## Oxygen on Nb-doped TiO₂: an isotherm that bends its own bands

**Lecturer:** Premises first. The solid is n-type TiO₂. Its Nb donors have uniform density $N_D$, are all singly ionised, and supply a nondegenerate electron gas with bulk density $N_D$. The surface has $N^*$ equivalent sites per area. An O₂ molecule takes one site without dissociating and is either neutral (density $N^0$) or singly negative (density $N^-$). No other surface charge exists, so the bare surface has flat bands.

**Student:** Then it is Langmuir adsorption: molecules arrive on empty sites and leave from full ones.

**Lecturer:** Not from all full ones. We assume that only neutral molecules exchange with the gas. Let them arrive at the rate $k_a p\,(N^*-N^0-N^-)$ and leave at the rate $k_d N^0$, with $k_a$ and $k_d$ independent of coverage. Write $\theta^0=N^0/N^*$, $\theta^-=N^-/N^*$, $\theta=\theta^0+\theta^-$ and $\beta_0=k_a/k_d$. Equal rates give

$$\theta^0=\beta_0\,p\,(1-\theta).$$

**Student:** If charged molecules never desorb, they should pile up until the surface is full.

**Lecturer:** They can give their electron back and become neutral. In electronic equilibrium with the solid, the two forms have the ratio

$$\frac{\theta^-}{\theta^0}=\exp\frac{(E_F-E_a)_s}{k_BT}.$$

Here $E_a$ is the acceptor level at the surface, defined to include the degeneracy factors of both forms. Adding the forms gives $\theta=\theta^0\left[1+\exp((E_F-E_a)_s/k_BT)\right]$. We insert $\theta^0$ and solve for $\theta$:

$$\theta=\frac{\beta p}{1+\beta p},\qquad \beta=\beta_0\left[1+\exp\frac{(E_F-E_a)_s}{k_BT}\right].$$

This is the Wolkenstein isotherm.

**Student:** That is Langmuir's formula after all, with a new name for the constant.

**Lecturer:** It would be, if $\beta$ were constant. But negative molecules repel electrons from the surface and bend the bands upward. Let $U\ge 0$ be the bending, as an energy. The level $E_a$ is tied to the conduction-band edge at the surface, at a fixed depth $D=(E_C-E_a)_s$. The edge there lies $U$ above its bulk position, so

$$(E_F-E_a)_s=\Delta-U,\qquad \Delta=D-(E_C-E_F)_{\rm bulk}.$$

For the nondegenerate gas, $N_D=N_C\exp[-(E_C-E_F)_{\rm bulk}/k_BT]$, where $N_C$ is the effective density of states. Hence

$$\exp\frac{\Delta}{k_BT}=\frac{N_D}{N_C}\exp\frac{D}{k_BT}.$$

**Student:** So $\beta$ needs $U$, and $U$ needs the charge that $\beta$ is supposed to predict.

**Lecturer:** Exactly that loop has to be closed, and electrostatics closes it. Use the depletion approximation: from the surface at $x=0$ to $x=w$ there are no mobile carriers, and beyond $w$ the solid is neutral. Treat the adsorbed charge as a uniform sheet. Let $V(x)$ be the rise of the band edge, $\varepsilon=\varepsilon_r\varepsilon_0$ the static permittivity along the surface normal, and $e>0$ the elementary charge. Poisson's equation for the electron energy reads

$$V''=\frac{e^2N_D}{\varepsilon},\qquad V(w)=V'(w)=0.$$

Two integrations give

$$V(x)=\frac{e^2N_D}{2\varepsilon}(w-x)^2,\qquad U=V(0)=\frac{e^2N_Dw^2}{2\varepsilon}.$$

**Student:** And the width is still unknown.

**Lecturer:** Neutrality fixes it. The donor charge per area balances the adsorbed charge, so $N^-=N_Dw$. With $u=U/k_BT$ this becomes

$$N^-=\frac{\sqrt{2\varepsilon N_DU}}{e}=S\sqrt{u},\qquad S=\frac{\sqrt{2\varepsilon N_Dk_BT}}{e}.$$

Now take low coverage, $\theta\ll1$, and replace $1-\theta$ by 1. Then $\theta^0=\beta_0p$, and the adsorption side gives

$$N^-=N^*\beta_0p\,\exp\left(\frac{\Delta}{k_BT}-u\right).$$

Equate the two expressions for $N^-$ and multiply by $e^{u}/S$, where $e^{u}$ means $\exp u$:

$$\sqrt{u}\,e^{u}=P,\qquad P=\frac{p}{p^*}=\frac{N^*\beta_0\,p}{S}\,\frac{N_D}{N_C}\exp\frac{D}{k_BT}.$$

The pressure scale $p^*$ collects everything except $p$.

**Student:** That equation is transcendental. You will have to solve it numerically.

**Lecturer:** It has a named solution. Square it and multiply by 2:

$$2u\,e^{2u}=2P^2.$$

The Lambert function $W_0$ is defined by $W_0(z)\,e^{W_0(z)}=z$, with $W_0(z)\geq0$ for $z\geq0$. Therefore

$$\boxed{\;\frac{2U}{k_BT}=W_0\!\left(2\frac{p^2}{p^{*2}}\right),\qquad \theta^-=\frac{S}{N^*}\sqrt{\tfrac12W_0\!\left(2\frac{p^2}{p^{*2}}\right)}\;}$$

**Student:** Squaring can create false roots.

**Lecturer:** Not here. Both sides were nonnegative before squaring, and $\sqrt u\,e^u$ rises steadily from zero without bound. Each $P>0$ therefore has one root $u>0$.

**Student:** I was promised a square root of a logarithm. I see a Lambert function.

**Lecturer:** Take the logarithm of $\sqrt u\,e^u=P$:

$$\ln P=u+\tfrac12\ln u,\qquad \frac{\ln P}{u}=1+\frac{\ln u}{2u}.$$

The last term vanishes as $u$ grows, so for large $P$

$$\theta^-\simeq\frac{S}{N^*}\sqrt{\ln\frac{p}{p^*}}.$$

This form needs $p\gg p^*$ while $\theta\ll1$ still holds.

**Student:** How slow is that at a given pressure? "Logarithmic" is vague.

**Lecturer:** Differentiate $\ln P=u+\tfrac12\ln u$ to get $d\ln P=(1+1/2u)\,du$. At fixed doping $\theta^-\propto\sqrt u$, so $d\ln\theta^-=du/2u$. The ratio is the local exponent:

$$\frac{d\ln\theta^-}{d\ln p}=\frac{1}{2u+1}.$$

The more the bands are bent, the smaller is the response to pressure.

**Student:** Then the total coverage is equally slow.

**Lecturer:** Yes, as long as $\theta^0\ll\theta^-/(2u+1)$. The neutral part is $\beta_0p$ and stays linear in pressure, so the total responds as

$$\frac{d\theta}{d\ln p}=\frac{\theta^-}{2u+1}+\theta^0.$$

The two forms have equal coverage when $U=\Delta$, because there the exponent in their ratio is zero.

**Student:** What about Nb? More donors mean more electrons to hand out, so I would expect $\theta^-\propto N_D$.

**Lecturer:** Follow the factors at fixed $p$, $T$, $D$, $N_C$ and $\beta_0$. Since $S\propto\sqrt{N_D}$, we have $P\propto N_D/S\propto\sqrt{N_D}$. The charged coverage varies as $\sqrt{N_Du}$. One half of the exponent comes from $\sqrt{N_D}$, and the change of $u$ adds half of $1/(2u+1)$:

$$\frac{d\ln\theta^-}{d\ln N_D}=\frac12+\frac{1}{2(2u+1)}=\frac{u+1}{2u+1}.$$

For $u>0$ this lies between one half and one. Your proportionality overstates the effect.

### A numerical illustration

**Student:** Put numbers in, and tell me which ones belong to TiO₂.

**Lecturer:** Two do. The compiled static dielectric constant of rutile along $c$ is 170 (Crystal data cards), so I choose the (001) face, whose normal is $c$. The compiled lattice constant is $a=$ 4.59308 Å (Burdett 1987). I assume an unreconstructed face with one site per $a\times a$ cell, which gives $N^*=1/a^2=$ 4.74 × 10¹⁴ cm⁻². The temperature is 295 K, and the dielectric constant is taken to apply there.

The rest is a model: assumed values $N_C=$ 3 × 10²⁰ cm⁻³, $D=$ 0.7 eV and $\beta_0=$ 10⁻⁸ Pa⁻¹. We compare two Nb donor densities at two oxygen pressures.

| $N_D$ (cm⁻³) | $p$ (Pa) | $U$ (eV) | $w$ (nm) | $\theta^-$ |
|---|---|---|---|---|
| 10¹⁸ | 10 | 0.253 | 68.9 | 0.0145 |
| 10¹⁸ | 1000 | 0.365 | 82.8 | 0.0175 |
| 10¹⁹ | 10 | 0.281 | 23.0 | 0.0485 |
| 10¹⁹ | 1000 | 0.394 | 27.2 | 0.0574 |

**Student:** At the lower doping, the pressure rises by a factor of 100, and the charged coverage by a factor of just 1.20?

**Lecturer:** Yes. At the higher pressure, raising the Nb density by a factor of 10 multiplies the charged coverage by 3.28. In this model the tenfold doping step does more than the much larger pressure step.

Even at its lowest point, the Lambert curve for the higher doping lies above the highest point of the one for the lower doping. The curves give $\theta^-$ against $p$ for $N_D=$ 10¹⁸ and 10¹⁹ cm⁻³, with $T=$ 295 K, $D=$ 0.7 eV, $N_C=$ 3 × 10²⁰ cm⁻³ and $\beta_0=$ 10⁻⁸ Pa⁻¹ held fixed. The square root of the logarithm, drawn for both dopings, follows the same slow rise but lies somewhat too high throughout.

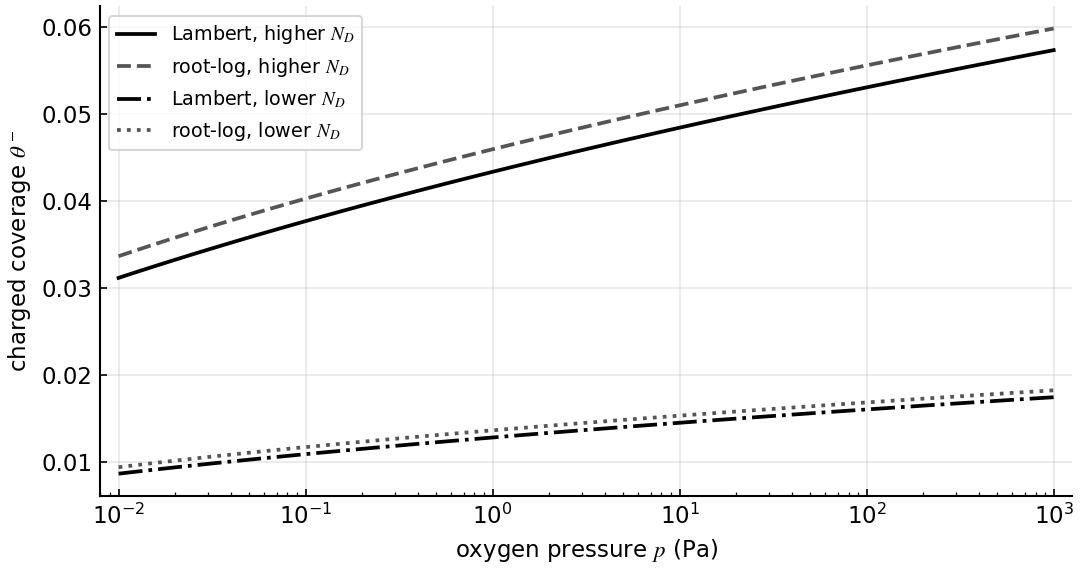

**Student:** You dropped $\theta$ against 1. In the last row that must cost something.

**Lecturer:** We can test it. Keeping $1-\theta$ turns the balance into

$$\frac{S\sqrt u}{N^*}=\frac{\beta_0p\,e^{\Delta/k_BT-u}}{1+\beta_0p\left(1+e^{\Delta/k_BT-u}\right)},$$

where the powers of $e$ are again exponentials. Its root for the last row is $U=$ 0.3921 eV, against 0.3935 eV from the Lambert formula. The difference is 0.37 percent, so the low-coverage step is justified for this row of the model.